# Large-depth escape laws for Doppler and Lorentz lines

A photon emitted in a spectral line can leave a plasma in one flight if its frequency lies where the plasma is transparent. The probability of this, averaged over the emitted frequencies, is the profile-averaged transmission $T$. With $\tau$ the optical depth at line centre, the two laws to be derived are

$$
T_D\sim\frac{1}{\tau\sqrt{\pi\ln\tau}}\quad\text{(Doppler)},\qquad
T_L\sim\frac{1}{\sqrt{\pi\tau}}\quad\text{(Lorentz)},\qquad \tau\to\infty .
$$

The sign $\sim$ means that the ratio of the two sides tends to 1. A third law, for a Doppler core with collisional wings, then shows what collisions do to a given plasma column.

## 1. Premises and conventions

1. The line is isolated, and there is no continuum absorption.
2. The path is straight, with length $\ell$. Density, temperature and bulk velocity are uniform along it, so one profile holds at every point.
3. Each emitted photon has a frequency drawn from the absorption profile, independently of the photon absorbed before (complete redistribution).
4. The profile $\phi_\nu(\nu)$ is normalised by $\int\phi_\nu\,d\nu=1$.

Let $n_l,n_u$ be the densities of ions in the lower and upper level and $g_l,g_u$ the statistical weights. Stimulated emission is included through the net absorbing density $n=n_l-(g_l/g_u)n_u$, taken positive. The optical depth at frequency $\nu$ is

$$
\tau_\nu=S\,n\ell\,\phi_\nu(\nu),\qquad S=\frac{e^2f}{4\varepsilon_0m_ec},
$$

where $f$ is the absorption oscillator strength and $S$ is the cross-section integrated over frequency, in SI units.

Choose a frequency width $w$ and define

$$
x=\frac{\nu-\nu_0}{w},\qquad \phi(x)=w\,\phi_\nu,\qquad K=\frac{S\,n\ell}{w}.
$$

Then $\int\phi\,dx=1$ and $\tau_\nu=K\phi(x)$. The number $K$ is the optical depth integrated over $x$, and the line-centre depth is $\tau=K\phi(0)$.

A photon of scaled frequency $x$ crosses the path with probability $e^{-K\phi(x)}$. Premise 3 supplies the weight $\phi(x)$, so

$$
T=\int_{-\infty}^{\infty}\phi(x)\,e^{-K\phi(x)}\,dx. \tag{1}
$$

The integration runs over the whole frequency axis. The change of variable from $\nu$ to $x$ leaves the value of $T$ unchanged.

## 2. Doppler line

### Change of variable

For ions of mass $m$ with a Maxwellian velocity distribution at temperature $T_i$, take

$$
w=w_D=\frac{1}{\lambda_0}\sqrt{\frac{2k_BT_i}{m}},\qquad
\phi_D(x)=\frac{e^{-x^2}}{\sqrt\pi}.
$$

Here $\lambda_0$ is the line-centre wavelength. Since $\phi_D(0)=1/\sqrt\pi$, the centre depth is $\tau=K/\sqrt\pi$, and equation (1) becomes

$$
T_D=\frac{2}{\sqrt\pi}\int_0^\infty e^{-x^2}\exp\!\left(-\tau e^{-x^2}\right)dx .
$$

The evenness of the integrand has supplied the factor 2. Now use the optical depth itself as the variable:

$$
u=\tau e^{-x^2},\qquad x=\sqrt{\ln(\tau/u)},\qquad dx=-\frac{du}{2u\,x}.
$$

As $x$ rises from 0 to infinity, $u$ falls from $\tau$ to 0. With $e^{-x^2}=u/\tau$, the factors $u$ and 2 cancel, and

$$
T_D=\frac{1}{\tau\sqrt\pi}\,J,\qquad
J=\int_0^\tau\frac{e^{-u}}{\sqrt{\ln\tau-\ln u}}\,du. \tag{2}
$$

This equation holds at every $\tau>0$.

### The limit, with its first correction

Write $\Lambda=\ln\tau$, with $\tau>1$, and split $J$ at $u=\tau^{-1/2}$ and $u=\tau^{1/2}$.

**Small $u$.** For $u<\tau^{-1/2}$ the square root in (2) is larger than $\sqrt\Lambda$, and $e^{-u}\le1$. This part of $J$ is therefore at most $\tau^{-1/2}/\sqrt\Lambda$.

**Large $u$.** For $u>\tau^{1/2}$ we have $e^{-u}\le e^{-\sqrt\tau}$. Setting $u=\tau e^{-r}$ gives

$$
\int_0^\tau\frac{du}{\sqrt{\ln(\tau/u)}}=\tau\int_0^\infty e^{-r}r^{-1/2}\,dr=\tau\sqrt\pi ,
$$

so this part of $J$ is at most $\sqrt\pi\,\tau e^{-\sqrt\tau}$. Both outer parts vanish faster than any power of $1/\Lambda$.

**Middle range.** Here $p=\ln u/\Lambda$ obeys $|p|\le1/2$. Taylor's theorem gives

$$
(1-p)^{-1/2}=1+\frac p2+\rho,\qquad |\rho|\le Mp^2,
$$

with a fixed number $M$, because the second derivative is bounded on this interval. The remainder contributes at most

$$
\frac{M}{\Lambda^2}\int_0^\infty e^{-u}\ln^2u\,du
$$

to $\sqrt\Lambda\,J$. The integral is finite, so this contribution is of order $\Lambda^{-2}$.

In the terms $1+p/2$ the integration may be extended to $0<u<\infty$. The added pieces again vanish faster than any power of $1/\Lambda$, because the integrals of $e^{-u}$ and $e^{-u}|\ln u|$ below $\tau^{-1/2}$ and above $\tau^{1/2}$ do so. Using

$$
\int_0^\infty e^{-u}du=1,\qquad \int_0^\infty e^{-u}\ln u\,du=\Gamma'(1)=-\gamma_E,
$$

where $\gamma_E$ is Euler's constant, we get

$$
T_D=\frac{1}{\tau\sqrt{\pi\ln\tau}}\left[1-\frac{\gamma_E}{2\ln\tau}+O\!\left(\frac{1}{\ln^2\tau}\right)\right]. \tag{3}
$$

The bracket tends to 1, which proves the Doppler law. The correction falls as the inverse logarithm of the depth.

### Reading the Doppler result

The optical depth equals 1 at $|x|=X_D=\sqrt{\ln\tau}$. The fraction of photons emitted farther from line centre is $\operatorname{erfc}(X_D)$. From the large-argument form $\operatorname{erfc}(X)\sim e^{-X^2}/(X\sqrt\pi)$,

$$
\operatorname{erfc}(X_D)\sim\frac{1}{\tau\sqrt{\pi\ln\tau}} .
$$

To leading order, the escape probability therefore equals the probability of emission beyond the frequency of unit depth. The Gaussian factor contributes $1/\tau$, and the position of the edge contributes the square root of the logarithm.

## 3. Any line with inverse-square wings

The Lorentz profile and the collision-broadened Doppler profile share one property: their wings fall as $1/x^2$. One calculation treats both. Assume that

$$
x^2\phi(x)\to b>0\quad(|x|\to\infty),\qquad x^2\phi(x)\le C\quad\text{for all }x, \tag{4}
$$

with finite $C$. Substitute $x=\sqrt K\,y$ in (1) and multiply by $\sqrt K$:

$$
\sqrt K\,T=\int_{-\infty}^{\infty}F_K(y)\,e^{-F_K(y)}\,dy,\qquad F_K(y)=K\phi(\sqrt K\,y). \tag{5}
$$

At fixed $y\ne0$, letting $K\to\infty$ sends $\sqrt K|y|$ to infinity. Hence

$$
F_K(y)=\frac{(\sqrt K\,y)^2\phi(\sqrt K\,y)}{y^2}\to\frac{b}{y^2}.
$$

To take the limit under the integral, we need an integrable bound that does not depend on $K$. Two bounds are available:

- $Fe^{-F}\le1/e$ for every $F\ge0$, because $Fe^{-F}$ has its maximum at $F=1$;
- $F_Ke^{-F_K}\le F_K\le C/y^2$, from (4).

The smaller of $1/e$ and $C/y^2$ is integrable over all $y$. The dominated convergence theorem then gives

$$
\sqrt K\,T\to\int_{-\infty}^{\infty}\frac{b}{y^2}e^{-b/y^2}\,dy
=2b\int_0^\infty e^{-bq^2}\,dq=\sqrt{\pi b},
$$

where $q=1/y$ was used on the positive half-axis and evenness supplied the factor 2. Thus

$$
T\sim\sqrt{\frac{\pi b}{K}}. \tag{6}
$$

The line core does not enter this limit. The coefficient $b$ of the wing and the integrated depth $K$ determine it.

## 4. Lorentz line

### The law

Let $\gamma$ be the half width at half maximum in frequency, and take $w=\gamma$. Then

$$
\phi_L(x)=\frac{1}{\pi(1+x^2)},\qquad b=\frac1\pi,\qquad \tau=K\phi_L(0)=\frac K\pi .
$$

The conditions (4) hold with $C=1/\pi$. Equation (6) gives

$$
T_L\sim\frac{1}{\sqrt K}=\frac{1}{\sqrt{\pi\tau}}, \tag{7}
$$

which is the Lorentz law.

### Independent check by a closed form

For this profile the integral can be done at every depth. With $x=\tan\alpha$, one has $dx/(1+x^2)=d\alpha$ and $1/(1+x^2)=\cos^2\alpha$. Therefore

$$
T_L=\frac1\pi\int_{-\pi/2}^{\pi/2}e^{-\tau\cos^2\alpha}\,d\alpha .
$$

Insert $\cos^2\alpha=(1+\cos2\alpha)/2$ and put $\theta=2\alpha$:

$$
T_L=\frac{e^{-\tau/2}}{2\pi}\int_{-\pi}^{\pi}e^{-(\tau/2)\cos\theta}\,d\theta
=e^{-\tau/2}I_0(\tau/2), \tag{8}
$$

where $I_0$ is the modified Bessel function of order zero. Its large-argument expansion

$$
I_0(z)=\frac{e^z}{\sqrt{2\pi z}}\left[1+\frac{1}{8z}+O(z^{-2})\right]
$$

with $z=\tau/2$ yields

$$
T_L=\frac{1}{\sqrt{\pi\tau}}\left[1+\frac{1}{4\tau}+O(\tau^{-2})\right].
$$

The leading term agrees with (7). The correction now falls as $1/\tau$, whereas for the Doppler line it falls as $1/\ln\tau$.

The plot below shows the full transmissions (2) and (8) together with their large-depth laws, as functions of the line-centre depth $\tau$ alone. At large depth each law lies close to its full result. At equal $\tau$ the Lorentz line transmits more than the Doppler line, and the gap widens as $\tau$ grows.

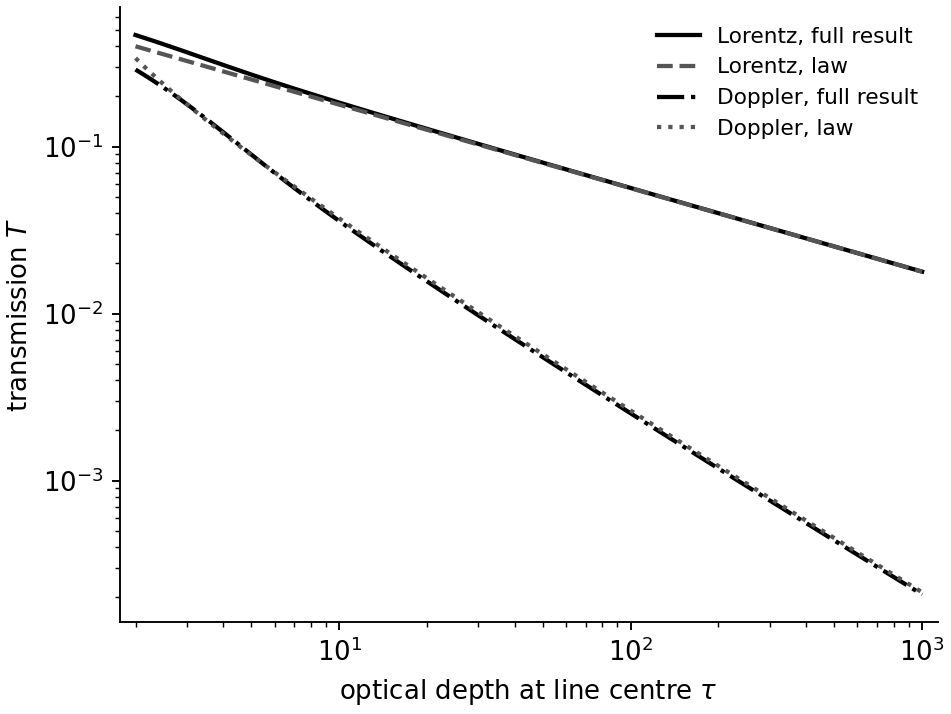

### Reading the Lorentz result

For $\tau>1$ the optical depth equals 1 at $|x|=X_L=\sqrt{\tau-1}$. The fraction emitted farther out is

$$
\frac2\pi\arctan\frac1{X_L}\sim\frac{2}{\pi\sqrt\tau}.
$$

This estimate has the correct power of $\tau$ and exceeds the law (7) by the factor $2/\sqrt\pi$. The integral over the gradual transition from opaque to transparent frequencies supplies the correct coefficient.

## 5. Adding collisional wings to a Doppler line

At equal line-centre depth, division of the two laws gives

$$
\frac{T_L}{T_D}\sim\sqrt{\tau\ln\tau}.
$$

Collisions acting on a given plasma column, however, also change the centre depth. The comparison that answers the physical question keeps $n\ell$, $f$ and the Doppler width fixed and adds the collisional width $\gamma$.

Assume that the collisional profile is Lorentzian and independent of the ion's velocity. The total profile is then the convolution of both shapes, a Voigt profile. In units of $w_D$, with $a=\gamma/w_D$,

$$
\phi_V(x)=\frac{a}{\pi^{3/2}}\int_{-\infty}^{\infty}\frac{e^{-y^2}}{(x-y)^2+a^2}\,dy. \tag{9}
$$

We check the conditions (4). From $x^2\le2(x-y)^2+2y^2$ follows

$$
\frac{x^2}{(x-y)^2+a^2}\le2+\frac{2y^2}{a^2}.
$$

The right side times $e^{-y^2}$ is integrable and does not depend on $x$, so $x^2\phi_V$ is bounded. It also allows the limit to be taken under the integral. At fixed $y$ the left side tends to 1 as $|x|\to\infty$, hence

$$
x^2\phi_V(x)\to\frac{a}{\pi^{3/2}}\int_{-\infty}^{\infty}e^{-y^2}dy=\frac a\pi=b .
$$

With $K=Sn\ell/w_D$, equation (6) gives

$$
T_V\sim\sqrt{\frac aK}=\sqrt{\frac{\gamma}{S\,n\ell}}. \tag{10}
$$

The Doppler width has cancelled. A pure Lorentz line with the same $\gamma$ and the same column has $\tau_L=Sn\ell/(\pi\gamma)$, and (7) gives the same value for it.

Let $\tau_D=K/\sqrt\pi$ be the centre depth that the column has without collisions. Dividing (10) by the Doppler law gives

$$
\frac{T_V}{T_D}\sim\sqrt{\frac aK}\;\tau_D\sqrt{\pi\ln\tau_D}
=\sqrt{aK\ln\tau_D}. \tag{11}
$$

For any fixed $a>0$ this ratio grows without bound as the column grows. Collisional wings therefore ease single-flight escape in the large-depth limit, also when the column is held fixed.

## 6. Numerical illustration: an O$^{5+}$ line at 17.3 nm

Consider a uniform model of a dense laser plasma, crossed by a path of 0.01 cm. The O$^{5+}$ line is treated as isolated, with wavelength 17.3 nm. The ion mass is 16 amu, and the ion temperature is given as $k_BT_i=$ 50 eV.

Three further parameters are assumed: an oscillator strength $f=$ 0.5, a net absorbing density $n=$ 10¹⁹ cm$^{-3}$, and a collisional half width $\gamma=$ 10¹² s$^{-1}$. The results are those of this model.

**Step 1: widths.** The Doppler width is $w_D=$ 1.42 × 10¹² s$^{-1}$, so $a=\gamma/w_D=$ 0.704.

**Step 2: depths.** The integrated depth is $K=Sn\ell/w_D=$ 935. Without collisions, the centre depth is $\tau_D=K/\sqrt\pi=$ 527. A pure Lorentz line with the assumed $\gamma$ would have $\tau_L=K/(\pi a)=$ 422.

**Step 3: transmissions.** The laws are compared with numerical integration of (1). For the Voigt line, the convolution (9) is summed by the trapezoidal rule with step 1/2 from $y=-4$ to $y=4$.

| Profile, same column | Large-depth law | Numerical integral |
|---|---:|---:|
| Doppler | 4.27 × 10⁻⁴ | 4.14 × 10⁻⁴ |
| Doppler core with collisional wings | 0.0275 | 0.0274 |

The laws give a gain of $T_V/T_D=$ 64.3; the numerical integrals give 66.3. In this model, the collisional wings raise the probability that a 17.3 nm photon crosses the path in one flight by this factor, with the absorbing column unchanged.